\section*{The Pettifor--Aoki expansion of the bond order: conventions and statement}

I work with a finite set of real orthonormal atomic orbitals and a fixed, real symmetric one-electron Hamiltonian $H$. The indices $i\ne j$ label two orbitals on different atoms. The distinct eigenvalues of $H$ are $\varepsilon_k$, and $\Pi_k$ projects on the whole eigenspace of $\varepsilon_k$. Each state holds two electrons, the temperature is zero and the Fermi energy $E_F$ coincides with no eigenvalue, so the occupation $f_k$ is 1 below $E_F$ and 0 above it. The resolvent is $G(z)=(z-H)^{-1}$, and energy integrals run from $-\infty$ to $E_F$ along $z=E+\mathrm{i}0$. I define the bond order by
\begin{equation}\label{theta}
\Theta_{ij} = 2\sum_k f_k(\Pi_k)_{ij} = -\frac{2}{\pi}\,\mathrm{Im}\int^{E_F} G_{ij}\,dE .
\end{equation}
This is half the difference between the numbers of electrons in the states $|\pm\rangle=(|i\rangle\pm|j\rangle)/\sqrt2$, and the pair contributes $2H_{ij}\Theta_{ij}$ to the band energy.

Each level carries a mean weight and an interference weight,
\begin{equation}
w_k = \tfrac12[(\Pi_k)_{ii}+(\Pi_k)_{jj}], \qquad v_k = (\Pi_k)_{ij},
\end{equation}
with $\sum_k w_k=1$ and $\sum_k v_k=\langle i|j\rangle=0$. Since $w_k\pm v_k=\langle\pm|\Pi_k|\pm\rangle\ge0$, I have $|v_k|\le w_k$. A level with $w_k=0$ thus drops out of \eqref{theta}, and from here on $k$ runs over the $N$ levels with $w_k>0$.

For $|\lambda|<1$ the weights $w_k+\lambda v_k$ are positive and sum to one. Orthonormalising $1,E,\dots,E^{N-1}$ with these weights gives polynomials $P_n^\lambda$ of degree $n$, whose leading coefficients I take positive. At the $N$ points $E=\varepsilon_k$ they obey the three-term recurrence
\begin{equation}\label{rec}
E P_n^\lambda = b_n P_{n-1}^\lambda + a_n P_n^\lambda + b_{n+1} P_{n+1}^\lambda, \qquad b_0=b_N=0 .
\end{equation}
The tridiagonal matrix $J(\lambda)$ with $J_{nn}=a_n$ and $J_{n-1,n}=J_{n,n-1}=b_n>0$ describes a chain with sites $n=0,\dots,N-1$. I write $\delta$ for $d/d\lambda$ at $\lambda=0$. Outside a recursion at general $\lambda$, a symbol without $\lambda$ belongs to the reference chain $\lambda=0$, whose resolvent is $g(z)=(z-J)^{-1}$. The result to be derived is
\begin{equation}\label{result}
\Theta_{ij} = -2\left[\sum_{n=0}^{N-1}\chi_{0n,n0}\,\delta a_n + 2\sum_{n=1}^{N-1}\chi_{0(n-1),n0}\,\delta b_n\right],
\end{equation}
with the response functions
\begin{equation}\label{chi}
\chi_{0m,n0} = \frac1\pi\,\mathrm{Im}\int^{E_F} g_{0m}\,g_{n0}\,dE .
\end{equation}

I first put \eqref{chi} in spectral form. The square matrix $U_{nk}=\sqrt{w_k}\,P_n(\varepsilon_k)$ is orthogonal because the polynomials are orthonormal, and \eqref{rec} says that $J=U\,\mathrm{diag}(\varepsilon_k)\,U^T$. Hence $g_{mn}=\sum_k U_{mk}U_{nk}/(z-\varepsilon_k)$. Under the operation $\pi^{-1}\mathrm{Im}\int dE$, a simple pole $1/(z-\varepsilon_k)$ gives $-f_k$. A double pole gives zero, because its integral $-1/(E_F-\varepsilon_k)$ is real. Partial fractions then yield
\begin{equation}\label{spec}
\chi_{0m,n0} = -\sum_{k\ne l} U_{0k}U_{mk}U_{nl}U_{0l}\,\frac{f_k-f_l}{\varepsilon_k-\varepsilon_l},
\end{equation}
which is finite and symmetric in $m$ and $n$.

\section*{First route: an auxiliary space and the derivative of a resolvent}

The Lanczos recursion represents a diagonal element of a resolvent, so I begin by placing $G_{ij}$ inside such an element. I attach an auxiliary plane with unit vectors $e_1=(1,0)$ and $e_2=(\lambda,\sqrt{1-\lambda^2})$, so that $\langle e_1|e_2\rangle=\lambda$. On the product space I use $\hat H=H\otimes1$ and the starting vector
\begin{equation}
|u_0\rangle = \frac{|i\rangle|e_1\rangle + |j\rangle|e_2\rangle}{\sqrt2}.
\end{equation}
For any function $\phi$ defined on the spectrum, $\phi(\hat H)=\phi(H)\otimes1$. The two cross terms are equal because $H$ is real and symmetric, and so
\begin{equation}\label{mix}
\langle u_0|\phi(\hat H)|u_0\rangle = \tfrac12[\phi(H)_{ii}+\phi(H)_{jj}] + \lambda\,\phi(H)_{ij}
= \sum_k (w_k+\lambda v_k)\,\phi(\varepsilon_k).
\end{equation}
The choice $\phi=1$ shows that $u_0$ is normalised for every $\lambda$. The choice $\phi(E)=1/(z-E)$ gives
\begin{equation}\label{lin}
G_{00}^\lambda \equiv \langle u_0|(z-\hat H)^{-1}|u_0\rangle = \tfrac12(G_{ii}+G_{jj}) + \lambda G_{ij}.
\end{equation}
This is linear in $\lambda$, so $G_{ij}=\delta G_{00}^\lambda$ with no remainder.

Next I run the recursion
\begin{equation}
b_{n+1}|u_{n+1}\rangle = (\hat H-a_n)|u_n\rangle - b_n|u_{n-1}\rangle, \qquad a_n = \langle u_n|\hat H|u_n\rangle,
\end{equation}
where $b_{n+1}$ is the norm of the right side. The two subtractions make $u_{n+1}$ orthogonal to $u_n$ and $u_{n-1}$. It is also orthogonal to each earlier $u_m$, since $\hat H u_m$ lies in the span of $u_0,\dots,u_{m+1}$. By induction $u_n$ is a polynomial of degree $n$ in $\hat H$, with positive leading coefficient, acting on $u_0$. By \eqref{mix} these polynomials are orthonormal with the weights $w_k+\lambda v_k$. They are therefore the $P_n^\lambda$, and the Lanczos coefficients are those of \eqref{rec}.

Before differentiating I need the length of the chain to be independent of $\lambda$. The vectors $\hat H^r u_0$ span the same space as the mutually orthogonal vectors $(\Pi_k\otimes1)u_0$, whose squared norms are $w_k+\lambda v_k$. For $|\lambda|<1$ all $N$ of these are positive, so the recursion stops after $N$ vectors, with $b_1,\dots,b_{N-1}$ positive. Each coefficient is then built from smooth functions of $\lambda$ by sums, products, square roots of positive numbers and divisions by positive numbers. It follows that $J(\lambda)$ is differentiable.

The span of the $u_n$ is invariant under $\hat H$, and $J(\lambda)$ is the matrix of $\hat H$ on it. Thus $G_{00}^\lambda$ is the $00$ element of $g^\lambda=[z-J(\lambda)]^{-1}$. I differentiate $[z-J(\lambda)]\,g^\lambda=1$ at fixed nonreal $z$ and find $(z-J)\,\delta g=\delta J\,g$, that is, $\delta g=g\,\delta J\,g$. In $\delta J$ each $\delta a_n$ stands once, on the diagonal, and each $\delta b_n$ stands twice. Since $g$ is symmetric, the two terms with $\delta b_n$ are equal, and the $00$ element reads
\begin{equation}\label{gij}
G_{ij} = \sum_{n=0}^{N-1} g_{0n}g_{n0}\,\delta a_n + 2\sum_{n=1}^{N-1} g_{0(n-1)}g_{n0}\,\delta b_n .
\end{equation}
The sums are finite, and $\delta a_n$ and $\delta b_n$ are real and independent of energy. I can therefore apply $-(2/\pi)\,\mathrm{Im}\int dE$ term by term. The left side becomes $\Theta_{ij}$ by \eqref{theta}, each product of resolvents becomes $-2\chi$ by \eqref{chi}, and I obtain \eqref{result}.

To get the first coefficients I put $\phi(E)=E^r$ in \eqref{mix}. The moments are $\mu_r^\lambda=\mu_r+\lambda\zeta_r$, where
\begin{equation}
\mu_r = \tfrac12[(H^r)_{ii}+(H^r)_{jj}], \qquad \zeta_r = (H^r)_{ij}.
\end{equation}
The first steps of the recursion give
\begin{equation}
a_0 = \mu_1^\lambda, \qquad b_1^2 = \mu_2^\lambda-(\mu_1^\lambda)^2, \qquad
a_1 = \frac{\mu_3^\lambda-2\mu_1^\lambda\mu_2^\lambda+(\mu_1^\lambda)^3}{b_1^2}.
\end{equation}
With the zero of energy chosen so that $\mu_1=0$, their derivatives are
\begin{equation}\label{low}
\delta a_0 = H_{ij}, \qquad \delta b_1 = \frac{\zeta_2}{2\sqrt{\mu_2}}, \qquad
\delta a_1 = \frac{\zeta_3}{\mu_2} - \frac{\mu_3\zeta_2}{\mu_2^2} - 2H_{ij}.
\end{equation}
I check the sign on a dimer with zero site energies, hopping $h<0$ and the lower level filled. Here $N=2$, $\zeta_2=0$ and $\zeta_3=h^3$, so $\delta a_0=h$, $\delta a_1=-h$ and $\delta b_1=0$. Equation \eqref{spec} gives $\chi_{00,00}=-\chi_{01,10}=1/(4|h|)$. Then \eqref{result} gives $\Theta_{ij}=1$, as it must for two electrons in $|+\rangle$ and none in $|-\rangle$.

\section*{Second route: a commutator in the reference chain}

Now I use the polynomials at $\lambda=0$ and finite matrix algebra, with no auxiliary space and no derivative of a resolvent. I define the interference matrix
\begin{equation}\label{O}
O_{mn} = \langle i|P_m(H)P_n(H)|j\rangle = \sum_k v_k P_m(\varepsilon_k)P_n(\varepsilon_k).
\end{equation}
In matrix form this is $O=U\,\mathrm{diag}(v_k/w_k)\,U^T$. So $O$ is symmetric, and it commutes with $J$ because $U$ diagonalises both. As $P_0=1$, its corner element is $O_{00}=\langle i|j\rangle=0$. I also need the occupation matrix of the chain, $F=U\,\mathrm{diag}(f_k)\,U^T$. With $U_{0k}^2=w_k$ I find
\begin{equation}
(FO)_{00} = \sum_k w_k f_k\,\frac{v_k}{w_k} = \tfrac12\Theta_{ij}.
\end{equation}

I split $O=L+L^T$, where $L$ is lower triangular, with $L_{mn}=O_{mn}$ for $m>n$ and $L_{nn}=O_{nn}/2$. Because $O_{00}=0$, the zeroth row of $L$ vanishes and its zeroth column equals that of $O$. Hence $(LF)_{00}=0$ and $(FL)_{00}=(FO)_{00}$, and the bond order is an element of a commutator:
\begin{equation}\label{comm}
\Theta_{ij} = 2\,(FL-LF)_{00}.
\end{equation}

I compare this with the commutator $D=JL-LJ$, which has two properties. First, it is symmetric, since
\begin{equation}
D-D^T = J(L+L^T)-(L+L^T)J = JO-OJ = 0 .
\end{equation}
Second, the product of a tridiagonal and a lower triangular matrix, in either order, has no entries above the first superdiagonal. By symmetry $D$ then has none below the first subdiagonal, so $D$ is tridiagonal. On the diagonal, $(JL)_{nn}=a_nL_{nn}+b_{n+1}L_{n+1,n}$ and $(LJ)_{nn}=b_nL_{n,n-1}+a_nL_{nn}$. On the superdiagonal, $(JL)_{n-1,n}=b_nL_{nn}$ and $(LJ)_{n-1,n}=b_nL_{n-1,n-1}$. Subtraction gives
\begin{equation}\label{D}
D_{nn} = b_{n+1}O_{n+1,n} - b_nO_{n,n-1}, \qquad
D_{n-1,n} = \tfrac12 b_n\,(O_{nn}-O_{n-1,n-1}),
\end{equation}
where terms with $b_0$ or $b_N$ are absent.

In the eigenbasis of $J$, with $\tilde L=U^TLU$ and $\tilde D=U^TDU$, I have $\tilde D_{kl}=(\varepsilon_k-\varepsilon_l)\tilde L_{kl}$. The commutator in \eqref{comm} has the elements $(f_k-f_l)\tilde L_{kl}$, which vanish for $k=l$. For $k\ne l$ the energies differ, so I can eliminate $\tilde L_{kl}$ in favour of $\tilde D_{kl}$:
\begin{equation}\label{sum}
\Theta_{ij} = 2\sum_{k\ne l} U_{0k}U_{0l}\,\frac{f_k-f_l}{\varepsilon_k-\varepsilon_l}\,\tilde D_{kl}
= -2\sum_{m,n}\chi_{0m,n0}\,D_{mn}.
\end{equation}
The last step inserts $\tilde D_{kl}=\sum_{m,n}U_{mk}D_{mn}U_{nl}$ and uses \eqref{spec}. Since $D$ is symmetric and tridiagonal, \eqref{sum} already has the form of \eqref{result}.

It remains to show that $D=\delta J$, and I do so without the first route. With the weights $w_k+\lambda v_k$, the reference polynomials $P_n$ have the Gram matrix $1+\lambda O$, and the matrix of $E$ between them is $J(1+\lambda O)$. The eigenvalues $v_k/w_k$ of $O$ lie between $-1$ and $1$, so the Gram matrix is positive definite for $|\lambda|<1$. It has a unique Cholesky factorisation $1+\lambda O=CC^T$, with $C$ lower triangular, positive on the diagonal, smooth in $\lambda$ and equal to the unit matrix at $\lambda=0$. The combinations $\sum_m(C^{-1})_{nm}P_m$ are orthonormal, of degree $n$ and with positive leading coefficient, so they are the $P_n^\lambda$. Therefore
\begin{equation}
J(\lambda) = C^{-1}J\,(1+\lambda O)\,(C^T)^{-1} = C^{-1}JC .
\end{equation}
Differentiating the factorisation gives $\delta C+\delta C^T=O$. As $\delta C$ is lower triangular, it equals $L$, and $\delta J=JL-LJ=D$. Thus $\delta a_n=D_{nn}$ and $\delta b_n=D_{n-1,n}$, and \eqref{sum} is \eqref{result}.

Equation \eqref{D} shows why this is an expansion in many-atom terms. The product $P_mP_n$ has degree $m+n$, so $\delta a_n$ is a linear combination of $\zeta_1,\dots,\zeta_{2n+1}$ and $\delta b_n$ is one of $\zeta_1,\dots,\zeta_{2n}$, with coefficients fixed by the reference chain. Each $\zeta_r$ is a sum over paths of $r$ steps from $i$ to $j$, which the bond closes into rings of at most $r+1$ atoms. The bond itself enters at $\delta a_0$, three-atom rings at $\delta b_1$ and four-atom rings at $\delta a_1$. Two sum rules follow as well: $\sum_n\delta a_n=0$, because a commutator has zero trace, and $\sum_n\chi_{0n,n0}=0$, because different columns of $U$ in \eqref{spec} are orthogonal.

\section*{Both routes on a bond of an fcc $d$-band model}

As a model of the iridium kind I take an fcc lattice with five $d$ orbitals per atom, zero site energies and two-centre hopping between nearest neighbours. With the orbitals quantised along a bond, the hopping block is $\mathrm{diag}(V_\sigma,V_\pi,V_\pi,V_\delta,V_\delta)$, and I rotate it to each bond direction. I assume $V_\sigma=-1.2$ eV, $V_\pi=0.8$ eV, $V_\delta=-0.2$ eV and a filling of 8 $d$ electrons per atom. All numbers below belong to this model, and none is a property of iridium.

I keep one bond and the four common neighbours of its atoms. With $z$ along $[110]$, $y$ along $[001]$ and lengths in units of the neighbour distance, the bonded atoms sit at $(0,0,\pm1/2)$ and the others at $(\pm1/2,\pm1/\sqrt2,0)$. This cluster has eleven bonds and 30 orbitals, and it contains every two-step path of the lattice between the bonded atoms. For $i$ and $j$ I take their $3z^2-r^2$ orbitals, so that $H_{ij}=V_\sigma$.

The lowest 24 states are filled. I place $E_F=1.40$ eV in the middle of the gap of 0.137 eV above them. The recursion closes with $N=9$, and one level of the chain lies above $E_F$. The moments are $\mu_2=3.04$ eV$^2$, $\mu_3=-0.280$ eV$^3$, $\zeta_2=-0.160$ eV$^2$ and $\zeta_3=-5.52$ eV$^3$. From these the first route, \eqref{low}, gives $\delta b_1=-0.046$ eV and $\delta a_1=0.577$ eV.

The second route, \eqref{D}, gives the coefficients below, in eV. The response functions, in eV$^{-1}$, come from \eqref{spec}, and $\Theta^{(n)}$ is the sum \eqref{result} taken through level $n$.
\begin{equation*}
\begin{array}{crrrrr}
n&\delta a_n&\delta b_n&\chi_{0n,n0}&\chi_{0(n-1),n0}&\Theta^{(n)}\\ \hline
0&-1.200&&0.1824&&0.4378\\
1&0.577&-0.046&-0.0567&0.0808&0.5181\\
2&0.844&0.131&-0.0998&-0.1003&0.7392\\
3&-0.871&-0.085&-0.0198&-0.0456&0.6892\\
4&0.392&0.025&-0.0042&-0.0093&0.6934\\
5&0.264&-0.123&-0.0019&-0.0028&0.6930\\
6&0.684&0.009&0&-0.0001&0.6930\\
7&-0.505&0.116&0&0&0.6930\\
8&-0.187&0.151&0&0&0.6930
\end{array}
\end{equation*}
The row $n=1$ agrees with the first route. Diagonalising the full $H$ and evaluating \eqref{theta} directly gives $\Theta_{ij}=0.6930$, equal to the completed sum.

How many levels of the chain does this bond need? The plot shows the partial sums $\Theta^{(n)}$ against $n$, with the hopping integrals above and $E_F=1.40$ eV held fixed, and the directly computed $\Theta_{ij}$ as a horizontal line. The term in $\delta a_0$ alone gives 63\% of the bond order, level 2 brings the largest correction and overshoots, and from $n=3$ on the error is at most 0.6\%.

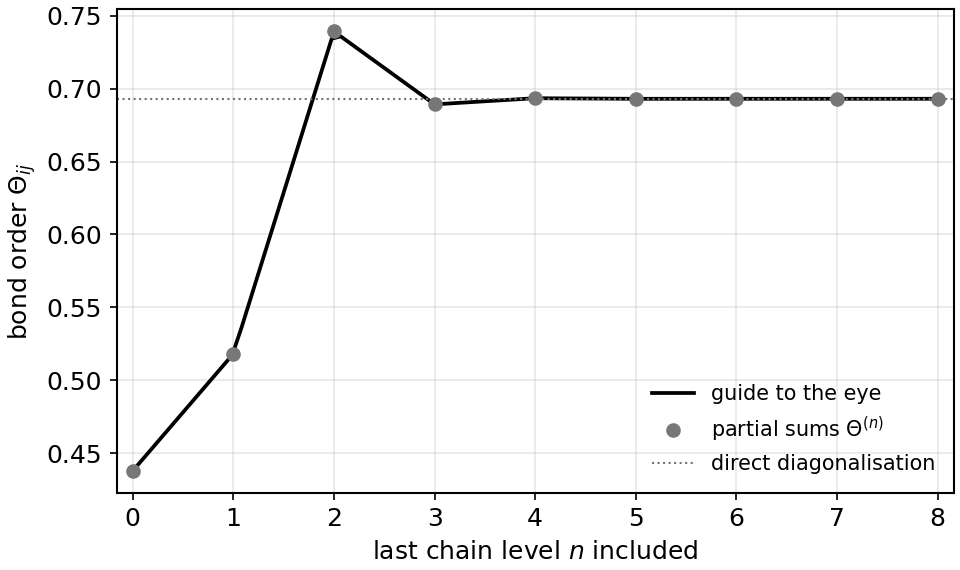

\section*{What each route assumes}

Both routes take a finite orthonormal basis, a real symmetric $H$ that is held fixed, and two electrons per state. Neither needs a lattice, equivalent atoms or a small hopping integral. Both establish the complete sum of $2N-1$ terms; a truncated sum and the limit of an infinite crystal lie outside these premises.

The first route uses $\langle i|j\rangle=0$ to keep $u_0$ normalised, and the symmetry of $H$ to merge the cross terms in \eqref{mix}. It needs a chain of fixed length near $\lambda=0$, which I obtained from $|v_k|\le w_k$. Up to \eqref{gij} it makes no assumption about occupations, so that identity holds at every nonreal $z$. Zero temperature and a Fermi energy away from the levels enter at the final integration.

The second route uses $\langle i|j\rangle=0$ in the form $O_{00}=0$, which turns the bond order into the commutator \eqref{comm}. It needs $JO=OJ$, which rests on keeping all $N$ polynomials. It divides by $\varepsilon_k-\varepsilon_l$, which is allowed because I grouped degenerate states into one projector. Differentiability is not needed for \eqref{sum}; it enters when I identify the entries of $D$ with $\delta a_n$ and $\delta b_n$. No step of this route uses that $f_k$ is 0 or 1. With $\Theta_{ij}=2\sum_k f_kv_k$ and with \eqref{spec} as the definition of $\chi$, the expansion \eqref{result} therefore holds for any occupations that depend on the level energy alone, including Fermi--Dirac occupations at finite temperature.